SOLUTION KEY: SURFACE pH OF A Co-Fe BATH WITH HYDROGEN EVOLUTION

QUESTION

A model Co-Fe bath has a bulk pH of 2 and contains no buffer. Hydrogen evolves at the cathode with a partial current density i_H = 16 mA/cm². A weak acid HB is then added to a total concentration C_B = 400 mol/m³, with the bulk pH and i_H held at the same values. Find the surface pH without and with HB.

Assumed parameters of the model:
Stagnant layer: d = 50 µm
Diffusivity of H⁺: D_H = 9 × 10⁻⁹ m²/s
Diffusivity of OH⁻: D_OH = 5 × 10⁻⁹ m²/s
Diffusivity of HB and of B⁻: D_B = 10⁻⁹ m²/s
Weak acid: pK = 9
Water: pKw = 14

Conventions and premises. The concentration of H⁺ is h, with h_s at the surface and h_b in the bulk. Activity coefficients are 1, so pH = −log₁₀(h/c°) with c° = 1 mol/L. Likewise K = c°·10^(−pK) and Kw = c°²·10^(−pKw). The current density i_H is counted positive. The layer is in a steady state, migration is neglected, and the acid-base equilibria hold at every point. Metal ions and the anions of the bath neither take up nor release protons.

ATTEMPT: WRONG

The proton balance across the layer is

i_H d/F = D_H(h_b − h_s) + D_OH Kw(1/h_s − 1/h_b) + D_B C_B[K/(K + h_s) − K/(K + h_b)].

"HB and B⁻ form a buffer, so the bath holds half of it in each form. Hence K = h_b."

With u = h_s/h_b, s = i_H d/(F D_H h_b) and r = D_B C_B/(D_H h_b), and with the water term left out, this gives

s = (1 − u)[1 + r/(2(1 + u))].

Multiplication by 2(1 + u) leads to 2u² + (r + 2s)u − (2 + r − 2s) = 0, whose positive root is

u = {−(r + 2s) + √[(r + 2s)² + 8(2 + r − 2s)]}/4.

The data give s = 0.921 and r = 4.44, so u = 0.613.

Wrong answer: with HB the surface pH is 2.21.

SYMPTOM

The attempt's u does not contain K. Yet as K → 0 the acid HB keeps its proton at any fixed h_s > 0, and the last term of the balance vanishes. An answer that promises the same protection for every K cannot be right.

The numbers show the same fault. Put the attempt's h_s back into the balance, now with the stated pK. The layer then carries protons for a hydrogen current density of 6.73 mA/cm², less than half of the 16 mA/cm² demanded. The balance does not close.

FAULTY LINE

The faulty line is "Hence K = h_b". The equilibrium gives [B⁻]/[HB] = K/h, which is 1 at pH = pK. In this bulk it is 1.0 × 10⁻⁷. Almost all of the added substance is already HB, and it releases a proton in quantity when h falls towards K.

The buffer capacity says how much HB gives up its proton per unit rise in pH:

−d[HB]/dpH = ln 10 · C_B K h/(K + h)².

Since (K − h)² ≥ 0, this is at most ln 10 · C_B/4, reached at h = K. The attempt used that largest value for the bulk. The true bulk capacity is a fraction 4K h_b/(K + h_b)² = 4.0 × 10⁻⁷ of it.

MENDED DERIVATION

Step 1: a conserved quantity. Define the proton excess e = h − [OH⁻] + [HB]. The reactions H⁺ + OH⁻ ⇌ H₂O and HB ⇌ H⁺ + B⁻ leave e unchanged. Hydrogen evolution removes one unit of e per electron, whether it consumes H⁺, consumes the proton of HB, or produces OH⁻ from water.

Step 2: the flux. Let x run from the surface (x = 0) to the bulk (x = d). In the steady state the flux of e towards the surface is the same at every x:

i_H/F = D_H dh/dx − D_OH d[OH⁻]/dx + D_B d[HB]/dx.

Step 3: the weak acid. HB and B⁻ have equal diffusivities, and their sum has no net flux at the surface. Hence [HB] + [B⁻] = C_B throughout the layer, and equilibrium gives [HB] = C_B h/(K + h). With [OH⁻] = Kw/h the flux becomes

i_H/F = [D_H + D_OH Kw/h² + D_B C_B K/(K + h)²] dh/dx.

Step 4: integration from x = 0 to x = d gives

i_H d/F = D_H(h_b − h_s) + D_OH Kw(1/h_s − 1/h_b) + D_B C_B[K/(K + h_s) − K/(K + h_b)].

This is the balance from which the attempt started, and K keeps its own value in it.

Step 5: scaling. With k = K/h_b and q = D_OH Kw/(D_H h_b²), division by D_H h_b and factoring give

s = (1 − u)[1 + q/u + r k/((k + u)(k + 1))].

For 0 < u < 1 the right side falls steadily as u rises. It grows without bound as u → 0 and vanishes at u = 1, so each s > 0 fixes one surface concentration.

Step 6: solution. Write ε(u) = q/u + r k/((k + u)(k + 1)). This is the supply through water and weak acid divided by the supply through free H⁺. Because ε(u) > 0, the balance requires u > 1 − s. Because ε falls as u rises, it also requires

1 − s < u < 1 − s/[1 + ε(1 − s)] < 1 − s + s ε(1 − s).

These bounds hold for 0 < s < 1, which the data satisfy. Here ε(1 − s) = 5.6 × 10⁻⁶, so to the figures printed below

u = 1 − s, or h_s = h_b − i_H d/(F D_H).

The result is h_s = 0.787 mol/m³, against h_b = 10 mol/m³.

Correct answer: the surface pH is 3.10 without HB and 3.10 with HB. A numerical solution of the full balance for both baths puts the difference at 2.9 × 10⁻⁵ pH units, with the bath containing HB the more acidic at its surface.

SIZE OF THE ERROR

Surface pH in the bath without buffer: 3.10
Surface pH claimed for the bath with HB: 2.21
Correct surface pH with HB: 3.10

The attempt places the surface pH too low by 0.89 units. It overstates the surface proton concentration by a factor of 7.78. In this model the bath with HB behaves at the stated current density as the bath without buffer does: free H⁺ carries the supply, and the weak acid, far from its pK, adds the small fraction found in Step 6.

The surface pH with HB dips to about the attempt's value where pK is close to the bulk pH, and at the stated pK = 9 it has long since risen to the value without HB. The curve is the full balance solved for different pK, with the bulk pH held at 2, i_H at 16 mA/cm², C_B at 400 mol/m³ and d at 50 µm.

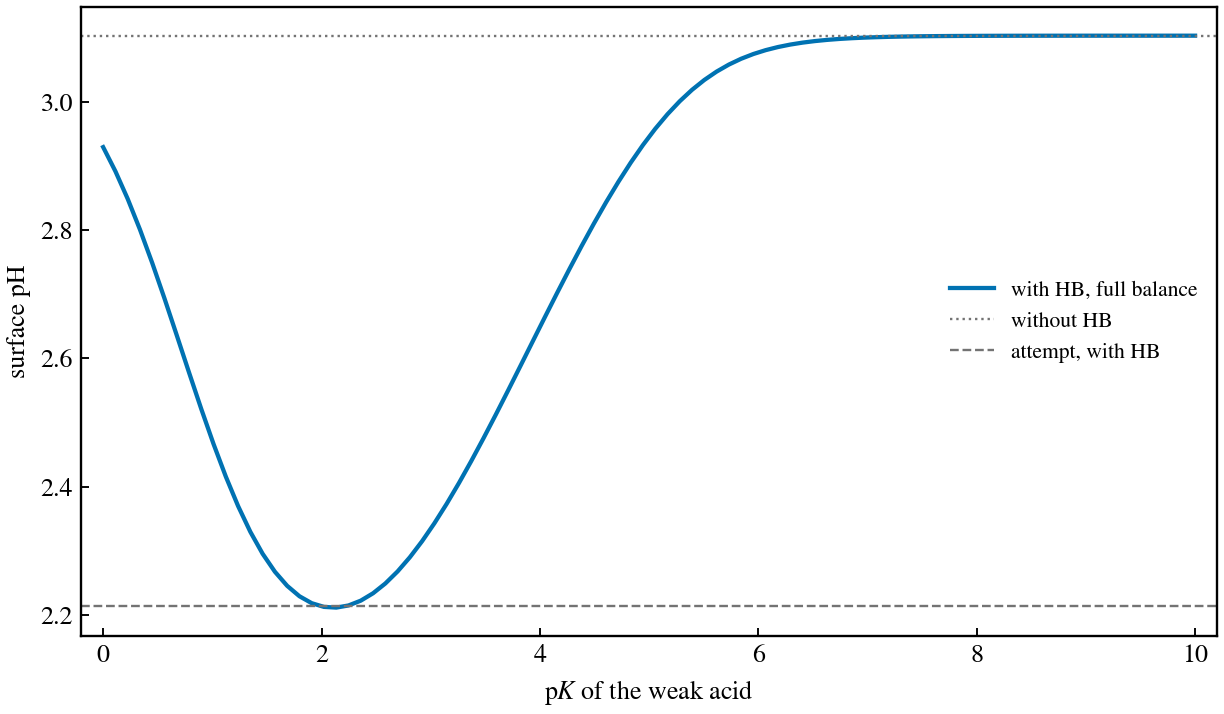

